\section{Generalised Pauli constraints for three fermions in six spin orbitals}

\subsection{Premises and statement}

Let $\mathcal H$ be a complex one-particle space of dimension six, whose unit vectors are called spin orbitals. The operator $a^\dagger(f)$ creates a fermion in $f$, is linear in $f$, and obeys
\begin{equation}
\{a(f),a^\dagger(f')\}=\langle f|f'\rangle ,\qquad
\{a^\dagger(f),a^\dagger(f')\}=0 .
\end{equation}
Three orthonormal spin orbitals define the normalised Slater determinant $|f f' f''\rangle=a^\dagger(f)a^\dagger(f')a^\dagger(f'')|0\rangle$, where $|0\rangle$ is the vacuum. For an orthonormal basis $\varphi_1,\dots,\varphi_6$ we write $a_p^\dagger=a^\dagger(\varphi_p)$ and $|pqr\rangle=a_p^\dagger a_q^\dagger a_r^\dagger|0\rangle$. The 20 determinants with $p<q<r$ form an orthonormal basis of the three-fermion space. The system is in a normalised pure state $\Psi$ of this space. No Hamiltonian and no symmetry are assumed before Section~\ref{sec:li}.

The one-particle reduced density matrix is
\begin{equation}
\gamma_{pq}=\langle\Psi|a_q^\dagger a_p|\Psi\rangle ,\qquad \operatorname{tr}\gamma=3 .
\label{eq:gamma}
\end{equation}
It is Hermitian. Its eigenvectors are the natural spin orbitals, and its eigenvalues are the natural occupations. Since $a^\dagger(f)a(f)$ is a projector for every unit vector $f$, the occupations obey the Pauli bounds, and we order them as
\begin{equation}
1\ge n_1\ge n_2\ge n_3\ge n_4\ge n_5\ge n_6\ge 0 .
\label{eq:order}
\end{equation}

We shall prove the Borland--Dennis constraints, which consist of the equalities
\begin{equation}
n_1+n_6=n_2+n_5=n_3+n_4=1
\label{eq:equalities}
\end{equation}
and the inequality
\begin{equation}
D\equiv n_5+n_6-n_4\ge 0 .
\label{eq:inequality}
\end{equation}
We shall also prove that, if $D=0$, the natural spin orbitals $\varphi_p$ belonging to the $n_p$ can be chosen so that
\begin{equation}
\Psi=b_0|123\rangle+b_1|145\rangle+b_2|246\rangle ,
\label{eq:three}
\end{equation}
an expansion with at most three determinants.

\subsection{Reduction to five determinants}

The modulus $|\langle f f' f''|\Psi\rangle|$ is a continuous function on the compact set of orthonormal triples, so it attains a maximum. The maximum is positive because the determinants span the three-fermion space. Let $e_1,e_2,e_3$ be a maximising triple, put $A=\langle e_1e_2e_3|\Psi\rangle$, and complete the triple to an orthonormal basis of $\mathcal H$ with $g_1,g_2,g_3$.

Consider the coefficient $\eta=\langle g_m e_2e_3|\Psi\rangle$ of a determinant in which one spin orbital has been replaced. The vector $f=\cos t\,e_1+e^{i\theta}\sin t\,g_m$ is normalised and orthogonal to $e_2$ and $e_3$, and
\begin{equation}
\langle f e_2e_3|\Psi\rangle=A\cos t+e^{-i\theta}\eta\sin t .
\end{equation}
Choose $\theta$ so that the two terms have the same phase, and choose $\tan t=|\eta|/|A|$. The modulus of the overlap is then $(|A|^2+|\eta|^2)^{1/2}$, which would exceed the maximum $|A|$ unless $\eta=0$. The same argument applies to $e_2$ and $e_3$. All nine determinants with two $e$ orbitals and one $g$ orbital are therefore absent from $\Psi$.

To collect the nine determinants with one $e$ orbital and two $g$ orbitals, define the pair creation operators
\begin{equation}
B_m^\dagger=\frac12\sum_{r,s=1}^{3}\epsilon_{mrs}\,a^\dagger(g_r)a^\dagger(g_s),
\label{eq:pair}
\end{equation}
where $\epsilon_{mrs}$ is the Levi-Civita symbol with $\epsilon_{123}=1$. The state becomes
\begin{equation}
\Psi=A|e_1e_2e_3\rangle+\sum_{l,m=1}^{3}M_{lm}\,a^\dagger(e_l)B_m^\dagger|0\rangle+A'|g_1g_2g_3\rangle ,
\label{eq:eleven}
\end{equation}
with a complex $3\times3$ matrix $M$ and a complex number $A'$.

The singular value decomposition gives $M_{lm}=\sum_k L_{lk}\sigma_kR_{mk}^*$, with unitary matrices $L$ and $R$ and with $\sigma_k\ge0$. Introduce the orthonormal spin orbitals
\begin{equation}
e_k'=\sum_l e_lL_{lk},\qquad g_k'=\sum_m g_mR_{mk}.
\end{equation}
The definition of the determinant of $R$, combined with unitarity, gives
\begin{equation}
\sum_{r,s}\epsilon_{krs}R_{pr}R_{qs}=\det R\,\sum_m R_{mk}^*\,\epsilon_{mpq}.
\end{equation}
The pair operators built from the $g_k'$ are thus $B_k'^{\dagger}=\det R\,\sum_mR_{mk}^*B_m^\dagger$, and
\begin{equation}
\sum_{l,m}M_{lm}\,a^\dagger(e_l)B_m^\dagger
=\frac{1}{\det R}\sum_{k=1}^{3}\sigma_k\,a^\dagger(e_k')B_k'^{\dagger}.
\label{eq:svd}
\end{equation}
The first and last determinants in Eq.~\eqref{eq:eleven} change by phase factors, since $|e_1'e_2'e_3'\rangle=\det L\,|e_1e_2e_3\rangle$ and $|g_1'g_2'g_3'\rangle=\det R\,|g_1g_2g_3\rangle$. We drop the primes on the orbitals, absorb the phases in the coefficients, and use the invariance of a determinant under cyclic permutation of its three orbitals. This yields
\begin{equation}
\begin{split}
\Psi={}&A_0|e_1e_2e_3\rangle+A_1|e_1g_2g_3\rangle+A_2|g_1e_2g_3\rangle\\
&+A_3|g_1g_2e_3\rangle+A_4|g_1g_2g_3\rangle .
\end{split}
\label{eq:five}
\end{equation}

\subsection{The three equalities}

Split $\mathcal H$ into the three mutually orthogonal planes $P_k=\operatorname{span}(e_k,g_k)$, with number operators
\begin{equation}
\hat N_k=a^\dagger(e_k)a(e_k)+a^\dagger(g_k)a(g_k).
\end{equation}
Each determinant in Eq.~\eqref{eq:five} contains one spin orbital from each plane, so
\begin{equation}
\hat N_k\Psi=\Psi ,\qquad k=1,2,3 .
\label{eq:number}
\end{equation}
Take $f\in P_k$ and $f'\in P_l$ with $l\ne k$. The operator $a^\dagger(f')a(f)$ removes the fermion from $P_k$, so $\hat N_k$ annihilates $a^\dagger(f')a(f)\Psi$. Eigenvectors of the Hermitian operator $\hat N_k$ with different eigenvalues are orthogonal, and hence $\langle\Psi|a^\dagger(f')a(f)|\Psi\rangle=0$. The density matrix is therefore block diagonal,
\begin{equation}
\gamma=\gamma^{(1)}\oplus\gamma^{(2)}\oplus\gamma^{(3)},\qquad
\operatorname{tr}\gamma^{(k)}=\langle\Psi|\hat N_k|\Psi\rangle=1 .
\end{equation}

Each $2\times2$ block has eigenvalues $1-\lambda_k$ and $\lambda_k$ with $0\le\lambda_k\le1/2$. Number the planes so that $\lambda_1\le\lambda_2\le\lambda_3$. The decreasing sequence of all six eigenvalues is then
\begin{equation}
(n_1,\dots,n_6)=(1-\lambda_1,\,1-\lambda_2,\,1-\lambda_3,\,\lambda_3,\,\lambda_2,\,\lambda_1),
\end{equation}
which proves Eq.~\eqref{eq:equalities}.

From now on the $\varphi_p$ are eigenvectors of these blocks: $\varphi_1$ and $\varphi_6$ span $P_1$, $\varphi_2$ and $\varphi_5$ span $P_2$, and $\varphi_3$ and $\varphi_4$ span $P_3$. A change of basis within a plane leaves its number operator unchanged. By Eq.~\eqref{eq:number}, $\Psi$ is thus a combination of eight determinants of natural spin orbitals,
\begin{equation}
\Psi=\sum_{i,j,k=0}^{1}c_{ijk}\,|x_i\,y_j\,z_k\rangle ,
\label{eq:eight}
\end{equation}
with the labels $(x_0,x_1)=(1,6)$, $(y_0,y_1)=(2,5)$ and $(z_0,z_1)=(3,4)$. In each plane the index 0 marks the orbital with the larger or equal occupation.

\subsection{The inequality}

Arrange the eight coefficients in four columns $v_{ij}$ with squared lengths $w_{ij}$,
\begin{equation}
v_{ij}=\begin{pmatrix}c_{ij0}\\ c_{ij1}\end{pmatrix},\qquad
w_{ij}=v_{ij}^\dagger v_{ij},\qquad \sum_{i,j}w_{ij}=1 .
\end{equation}
The occupation of a basis orbital is the total weight of the determinants that contain it. Orbital 6 occurs for $i=1$ and orbital 5 for $j=1$, so
\begin{equation}
n_6=w_{10}+w_{11},\qquad n_5=w_{01}+w_{11}.
\end{equation}
Normalisation turns their sum into $n_5+n_6=1-w_{00}+w_{11}$. Subtracting $n_4=1-n_3$ gives
\begin{equation}
D=(n_3-w_{00})+w_{11}.
\label{eq:split}
\end{equation}

The last term is a squared length, so it remains to show that $n_3\ge w_{00}$. The operator $a^\dagger_{z_{k'}}a_{z_k}$ commutes with the creation operators of $P_1$ and $P_2$, and so turns $|x_iy_jz_k\rangle$ into $|x_iy_jz_{k'}\rangle$ without a change of sign. Equation~\eqref{eq:gamma} then gives the elements of the third block as $\sum_{i,j}c_{ijk}c_{ijk'}^*$. This block is diagonal in the natural spin orbitals, so
\begin{equation}
\gamma^{(3)}=\sum_{i,j}v_{ij}v_{ij}^\dagger=\begin{pmatrix}n_3&0\\0&n_4\end{pmatrix}.
\end{equation}
For any unit column $u$ with components $u_0$ and $u_1$ it follows that
\begin{equation}
\sum_{i,j}|u^\dagger v_{ij}|^2=n_3|u_0|^2+n_4|u_1|^2=n_3-(n_3-n_4)|u_1|^2 .
\label{eq:rayleigh}
\end{equation}
If $v_{00}=0$, the bound $n_3\ge w_{00}$ holds because $n_3\ge0$. Otherwise choose $u=v_{00}/\sqrt{w_{00}}$, for which the term with $i=j=0$ equals $w_{00}$. Inserting Eq.~\eqref{eq:rayleigh} into Eq.~\eqref{eq:split} gives
\begin{equation}
\begin{split}
D={}&(n_3-n_4)|u_1|^2+|u^\dagger v_{01}|^2+|u^\dagger v_{10}|^2\\
&+|u^\dagger v_{11}|^2+w_{11}.
\end{split}
\label{eq:squares}
\end{equation}
Every term on the right is non-negative, which proves Eq.~\eqref{eq:inequality}.

\subsection{Saturation}

Suppose that $D=0$. Both terms in Eq.~\eqref{eq:split} are non-negative, so both vanish, and $w_{00}=n_3\ge1/2$. Hence $v_{00}\ne0$ and Eq.~\eqref{eq:squares} applies. Its terms vanish separately:
\begin{equation}
v_{11}=0,\qquad u^\dagger v_{01}=u^\dagger v_{10}=0,\qquad (n_3-n_4)|u_1|^2=0 .
\label{eq:conditions}
\end{equation}

If $n_3>n_4$, the last condition gives $u_1=0$. If $n_3=n_4$, the block $\gamma^{(3)}$ is a multiple of the identity, and every orthonormal basis of $P_3$ consists of natural spin orbitals. We then take $u_0\varphi_3+u_1\varphi_4$ as the new $\varphi_3$, and a unit vector of $P_3$ orthogonal to it as the new $\varphi_4$. All four columns $v_{ij}$ undergo the same unitary transformation, which preserves their scalar products, and in the new basis $u_1=0$.

In both cases $v_{00}$ has a vanishing second component. The columns $v_{01}$ and $v_{10}$, being orthogonal to it, have vanishing first components. Together with $v_{11}=0$ this means
\begin{equation}
c_{001}=c_{010}=c_{100}=c_{110}=c_{111}=0 .
\end{equation}
The remaining terms of Eq.~\eqref{eq:eight} are $c_{000}|123\rangle$, $c_{011}|154\rangle$ and $c_{101}|624\rangle$. Since $|154\rangle=-|145\rangle$ and $|624\rangle=|246\rangle$, we obtain Eq.~\eqref{eq:three} with $b_0=c_{000}$, $b_1=-c_{011}$ and $b_2=c_{101}$.

Each of the orbitals 3, 5 and 6 occurs in a single one of these determinants. Therefore $|b_0|^2=n_3$, $|b_1|^2=n_5$ and $|b_2|^2=n_6$, and the phases of the coefficients can be absorbed in $\varphi_3$, $\varphi_5$ and $\varphi_6$:
\begin{equation}
\Psi=\sqrt{n_3}\,|123\rangle+\sqrt{n_5}\,|145\rangle+\sqrt{n_6}\,|246\rangle .
\label{eq:pinned}
\end{equation}
When the six occupations are distinct, the natural spin orbitals are unique up to phases, and the form \eqref{eq:three} holds for every choice of them. When some occupations coincide, it holds for the choice constructed above.

\subsection{Sufficiency and the role of purity}

Consider the normalised state
\begin{equation}
\Psi=b_0|123\rangle+b_1|145\rangle+b_2|246\rangle+b_3|356\rangle
\label{eq:four}
\end{equation}
in any orthonormal basis. Any two of its determinants differ in two orbitals, whereas $a_q^\dagger a_p$ changes at most one. Hence $\gamma$ is diagonal, with
\begin{equation}
\begin{aligned}
\gamma_{11}&=|b_0|^2+|b_1|^2, &\quad \gamma_{66}&=|b_2|^2+|b_3|^2,\\
\gamma_{22}&=|b_0|^2+|b_2|^2, & \gamma_{55}&=|b_1|^2+|b_3|^2,\\
\gamma_{33}&=|b_0|^2+|b_3|^2, & \gamma_{44}&=|b_1|^2+|b_2|^2 .
\end{aligned}
\end{equation}
Given six numbers that satisfy Eqs.~\eqref{eq:order}--\eqref{eq:inequality}, the equations $\gamma_{pp}=n_p$ are solved by
\begin{equation}
\begin{aligned}
|b_0|^2&=1-\tfrac12(n_4+n_5+n_6), &\quad |b_1|^2&=\tfrac12(n_4+n_5-n_6),\\
|b_2|^2&=\tfrac12(n_4+n_6-n_5), & |b_3|^2&=\tfrac12D .
\end{aligned}
\end{equation}
These weights sum to one. The first is positive because $n_6\le n_5\le n_4\le1/2$, the next two are non-negative by the ordering, and the last is non-negative by Eq.~\eqref{eq:inequality}.

A Hermitian matrix on $\mathcal H$ is therefore the density matrix of a pure three-fermion state if and only if its ordered eigenvalues satisfy Eqs.~\eqref{eq:order}--\eqref{eq:inequality}. For an interaction $\hat W$, these conditions consequently define the domain of the constrained-search functional $\min_{\Psi\to\gamma}\langle\Psi|\hat W|\Psi\rangle$, in which the minimum runs over the pure states that yield $\gamma$.

The premise of purity cannot be dropped. The density matrix of an ensemble is the weighted mean of those of its members. An equal mixture of $|123\rangle$ and $|124\rangle$ thus has the occupations $(1,1,\tfrac12,\tfrac12,0,0)$, which satisfy the Pauli bounds and Eq.~\eqref{eq:equalities} but give $D=-1/2$.

\subsection{Lithium in three spatial orbitals}
\label{sec:li}

We use atomic units and the nonrelativistic Hamiltonian of three electrons around a fixed point nucleus of charge $Z=3$,
\begin{equation}
\hat H=\sum_{i=1}^{3}\Bigl(-\frac12\nabla_i^2-\frac{Z}{r_i}\Bigr)+\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}.
\end{equation}
The space $\mathcal H$ is spanned by three real orthonormal spatial orbitals $\psi_1,\psi_2,\psi_3$, each with spin up or down. The Hamiltonian commutes with the total spin, and every three-electron multiplet has a member with spin projection $M_S=1/2$, so the lowest energy can be sought in that sector.

With $g_p=\psi_p{\uparrow}$ in Eq.~\eqref{eq:pair} and $e_q=\psi_q{\downarrow}$, a general state of this sector is a combination of nine determinants,
\begin{equation}
\Psi=\sum_{p,q=1}^{3}C_{pq}\,B_p^\dagger a^\dagger(e_q)|0\rangle ,\qquad \sum_{p,q}|C_{pq}|^2=1 .
\label{eq:ci}
\end{equation}
The spin-raising operator replaces $e_q$ by $g_q$ and maps $\Psi$ to $(\operatorname{tr}C)\,|g_1g_2g_3\rangle$. The state is thus a doublet when $\operatorname{tr}C=0$.

Equation~\eqref{eq:ci} has the form of the middle term of Eq.~\eqref{eq:eleven}, with $M$ the transpose of $C$. Let $s_1\ge s_2\ge s_3$ be the singular values of $C$, whose squares sum to one. By Eq.~\eqref{eq:svd}, separate rotations of the spin-up and spin-down orbitals give, up to an overall phase,
\begin{equation}
\Psi=s_1|e_1g_2g_3\rangle+s_2|g_1e_2g_3\rangle+s_3|g_1g_2e_3\rangle .
\end{equation}
These determinants differ pairwise in two orbitals, so the rotated orbitals are natural spin orbitals, with occupation $s_k^2$ for $e_k$ and $1-s_k^2$ for $g_k$. If $s_1^2\ge1/2$, the ordered occupations are
\begin{equation}
(n_1,\dots,n_6)=(1-s_3^2,\,1-s_2^2,\,s_1^2,\,1-s_1^2,\,s_2^2,\,s_3^2),
\label{eq:spinocc}
\end{equation}
and $n_4=s_2^2+s_3^2=n_5+n_6$. If $s_1^2<1/2$, the three smallest occupations are $s_1^2,s_2^2,s_3^2$ instead, and $D=1-2s_1^2$. Every state with $M_S=1/2$ in three spatial orbitals therefore has
\begin{equation}
D=\max\,(0,\;1-2s_1^2).
\label{eq:spinD}
\end{equation}

The occupation $n_4$ rises with $s_1^2$ until it meets its upper bound $n_5+n_6$ at $s_1^2=1/2$, and from there on the two fall together, so that the inequality stays saturated. The figure shows both quantities and their difference $D$ over the whole range $1/3\le s_1^2\le1$ of the states with $M_S=1/2$ in three spatial orbitals. The curves do not depend on how the remaining weight is shared between $s_2^2$ and $s_3^2$.

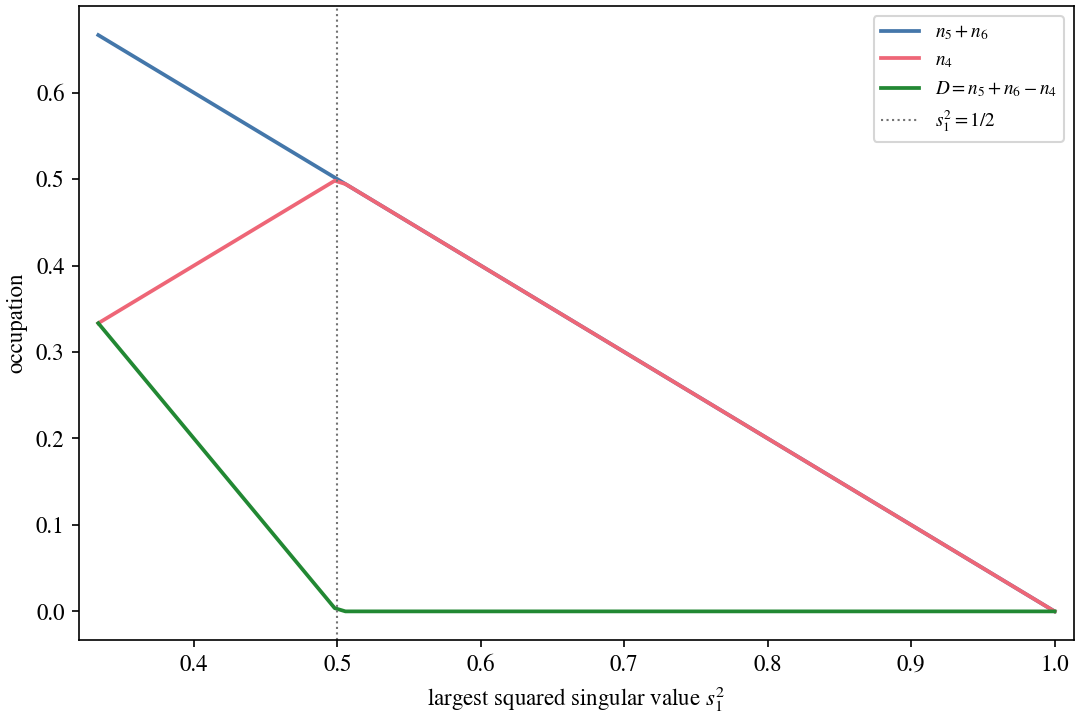

For the numerical model we take the functions $\chi_p=(8\pi)^{-1/2}e^{-\zeta_pr}$ with equally spaced exponents $\zeta_p=\zeta_1+(p-1)\,\Delta\zeta$. In inverse bohr, the assumed first exponent is $\zeta_1=0.4$ and the assumed spacing is $\Delta\zeta=1.6$, so that $\zeta_2=2.0$ and $\zeta_3=3.6$. The numbers below are results of this model. Put $\alpha=\zeta_p+\zeta_r$ and $\beta=\zeta_q+\zeta_s$. Radial integration gives the overlap and the one-electron matrix elements
\begin{equation}
S_{pr}=\frac{1}{\alpha^3},\qquad
h_{pr}=\frac{\zeta_p\zeta_r-Z\alpha}{2\alpha^3}.
\end{equation}
The angular average of $1/|\mathbf r_1-\mathbf r_2|$ is $1/\max(r_1,r_2)$, so the repulsion between the distributions $\chi_p\chi_r$ and $\chi_q\chi_s$ is
\begin{equation}
\begin{split}
V_{pq,rs}&=\frac14\int_0^\infty\!\!\int_0^\infty\frac{r_1^2r_2^2\,e^{-\alpha r_1-\beta r_2}}{\max(r_1,r_2)}\,dr_1\,dr_2\\
&=\frac{\alpha^2+3\alpha\beta+\beta^2}{2\alpha^2\beta^2(\alpha+\beta)^3}.
\end{split}
\end{equation}
We transform these integrals to the orthonormal orbitals $\psi_p=\sum_q\chi_q(S^{-1/2})_{qp}$. Terms that exchange electrons of opposite spin vanish in the spin sum, so the matrix of $\hat H$ between the determinants of Eq.~\eqref{eq:ci} equals its matrix between the spatial functions
\begin{equation}
\Phi_{pq}=\frac{1}{\sqrt2}\sum_{r,s}\epsilon_{prs}\,\psi_r(\mathbf r_1)\psi_s(\mathbf r_2)\psi_q(\mathbf r_3).
\end{equation}

The lowest eigenvalue of this $9\times9$ matrix is $E_0=-7.43802$ hartree. Its eigenvector has $\operatorname{tr}C=0$ and is a doublet. The natural occupations of this state are
\begin{equation}
\begin{aligned}
n_1&=0.99999944, &\quad n_6&=0.00000056,\\
n_2&=0.99852104, & n_5&=0.00147896,\\
n_3&=0.99852048, & n_4&=0.00147952.
\end{aligned}
\end{equation}
Each row sums to one, as Eq.~\eqref{eq:equalities} requires. The largest squared singular value, $s_1^2=0.99852$, exceeds $1/2$, so Eq.~\eqref{eq:spinD} gives $D=0$; accordingly $n_5+n_6=0.00147952$ equals $n_4$.

The six occupations are distinct, so the natural spin orbitals are fixed up to phases. By Eq.~\eqref{eq:spinocc}, orbitals 1, 2 and 4 have spin up, and orbitals 3, 5 and 6 have spin down. With the phases of Eq.~\eqref{eq:pinned}, the ground state of the model is
\begin{equation}
\Psi=0.999260\,|123\rangle+0.038457\,|145\rangle+0.000747\,|246\rangle .
\end{equation}
The determinant $|123\rangle$ alone has the energy expectation value $-7.42322$ hartree, and the other two determinants lower it by $0.01480$ hartree to $E_0$.